# Cluster tails with a finite capture volume

Take a model of In under Xe⁺ in which atoms of mass $m$ and energy $E_a$ leave independently with the Thompson distribution, without an upper cutoff:

$$\frac{dY}{dE_a\,d\Omega}\propto\frac{E_a\cos\theta}{(E_a+U)^3}.$$

Here $U$ is the surface binding energy and $\theta$ is measured from the outward normal $z$. Atoms from one impact form a cluster if their relative velocities lie within a fixed capture volume. Other correlations contribute a velocity-independent factor.

The assumption examined is that this volume is **small**, so that the distribution is constant across it.

## Where smallness enters

> **Predict:** how does the distribution per unit velocity volume fall with speed?

Since $d^3v=(v/m)\,dE_a\,d\Omega$,

$$f(\mathbf v)\propto\frac{v_z}{(U+mv^2/2)^3},\qquad v_z>0,$$

which, for $mv^2/2\gg U$, falls as $v^{-5}$ in a fixed direction.

Let an $n$-atom cluster have centre-of-mass velocity $\mathbf V$ and translational energy $E=nmV^2/2$. Its flux per unit energy and solid angle is proportional to $V$ times the integral of $\prod_i f(\mathbf v_i)$ over the capture volume. Smallness enters when every $\mathbf v_i$ is replaced by $\mathbf V$:

$$J_n^{(0)}\propto Vf(\mathbf V)^n\propto\frac{E^{(n+1)/2}\cos^n\theta}{(E+nU)^{3n}}.$$

For $E\gg nU$ this falls as $E^{-(5n-1)/2}$, giving $E^{-2}$ for atoms and $E^{-9/2}$ for dimers.

## Dropping the assumption

Give a dimer's atoms the velocities $\mathbf V\pm\mathbf u$, so that $E=mV^2$ and the internal kinetic energy is $\varepsilon=mu^2$. Take the capture volume to be the ball $\varepsilon<D$, with $D$ a fixed binding threshold.

> **Predict:** does a correction linear in $\mathbf u$ survive?

It cancels, because exchanging the atoms reverses $\mathbf u$ and leaves their product of distributions unchanged. Write $S=E+2U$, and let $\mathbf u$ make angles $\beta$ with the normal and $\gamma$ with $\mathbf V$. For $E\cos^2\theta>D$, both atoms move outward throughout the ball, and

$$\rho=\frac{f(\mathbf V+\mathbf u)f(\mathbf V-\mathbf u)}{f(\mathbf V)^2}=\frac{1-\varepsilon\cos^2\beta/(E\cos^2\theta)}{\left[(1+\varepsilon/S)^2-4E\varepsilon\cos^2\gamma/S^2\right]^3}.$$

The flux becomes $J_2=J_2^{(0)}\langle\rho\rangle$, where the brackets denote a uniform average over the ball.

> **Predict:** is the flux raised or lowered?

For $D\ll E\cos^2\theta$, expand to first order:

$$\rho\simeq1-\varepsilon\left[\frac{\cos^2\beta}{E\cos^2\theta}+\frac6S-\frac{12E\cos^2\gamma}{S^2}\right].$$

In the ball, $\langle\varepsilon\rangle=3D/5$, while $\cos^2\beta$ and $\cos^2\gamma$ each average to $1/3$ at fixed $\varepsilon$. Hence $\langle\rho\rangle\simeq1+\delta$, with

$$\boxed{\delta=-\frac D5\left[\frac1{E\cos^2\theta}+\frac{18}{S}-\frac{12E}{S^2}\right]}$$

Since $E<S$, the bracket is positive and the flux is lowered. Along the normal, $\delta\simeq-7D/(5E)$ for $E\gg U$.

## Size in the In₂ model

Assume $U=$ 2.5 eV and $D=$ 0.8 eV; the following numbers belong to this model. The table compares $\delta$ with numerical integration of the unexpanded $\rho$ at $\theta=0$.

| $E$ (eV) | $\delta$ (%) | $\langle\rho\rangle-1$ (%) |
|---|---|---|
| 5 | −22.4 | −19.6 |
| 20 | −6.18 | −5.85 |
| 100 | −1.16 | −1.14 |

The first-order term overstates the reduction in each row, by a margin that shrinks as the energy rises.

Expanding $\rho$ to first order gives the curve $\delta(E)$, plotted along the normal for $U=$ 2.5 eV and $D=$ 0.8 eV together with its high-energy form $-7D/(5E)$ and the three numerical values of $\langle\rho\rangle-1$. The points lie above $\delta$ and approach it as $E$ grows. The reduction itself fades as $1/E$, so the flux returns to the small-volume result far out in the tail.

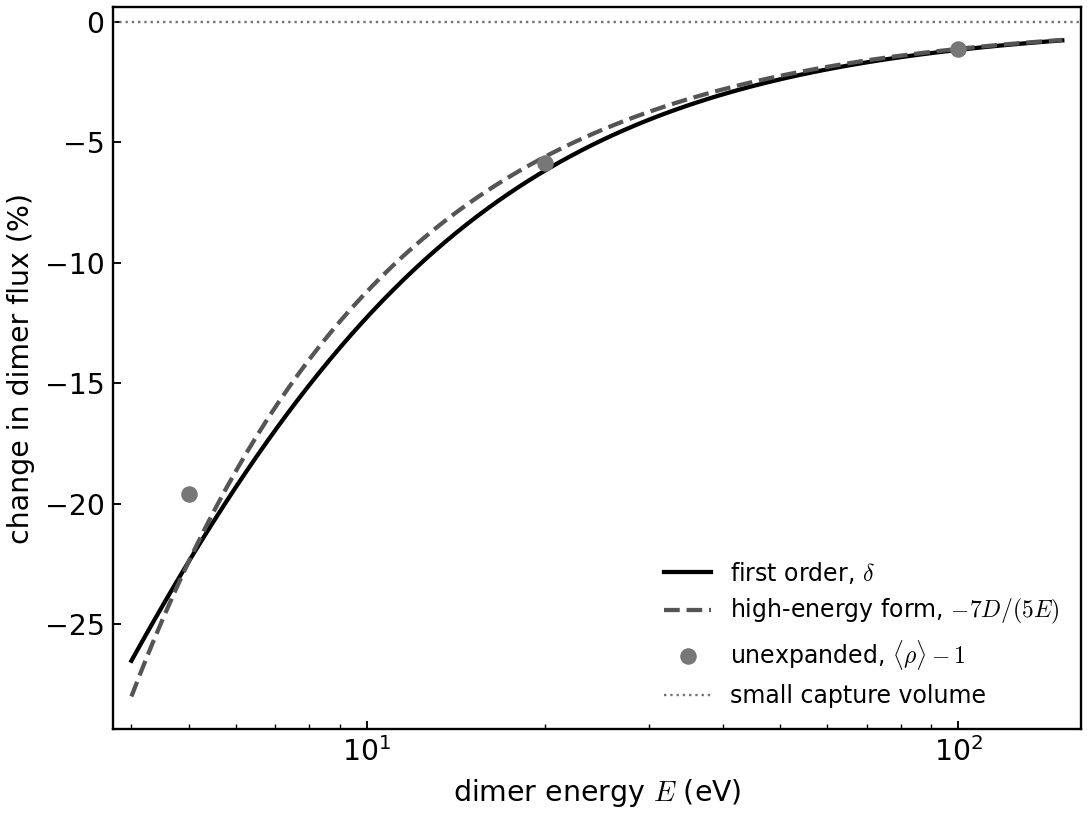

> **Predict:** does the limiting exponent change?

Differentiating $\ln J_2$ along the normal and expanding in $1/E$ gives

$$\frac{d\ln J_2}{d\ln E}=-\frac92+\frac{12U+7D/5}{E}+O(E^{-2}).$$

The exponent still tends to $-9/2$. The finite capture volume flattens the tail by $7D/(5E)$ in slope, which in this model is 3.7 % of the flattening $12U/E$ due to surface binding.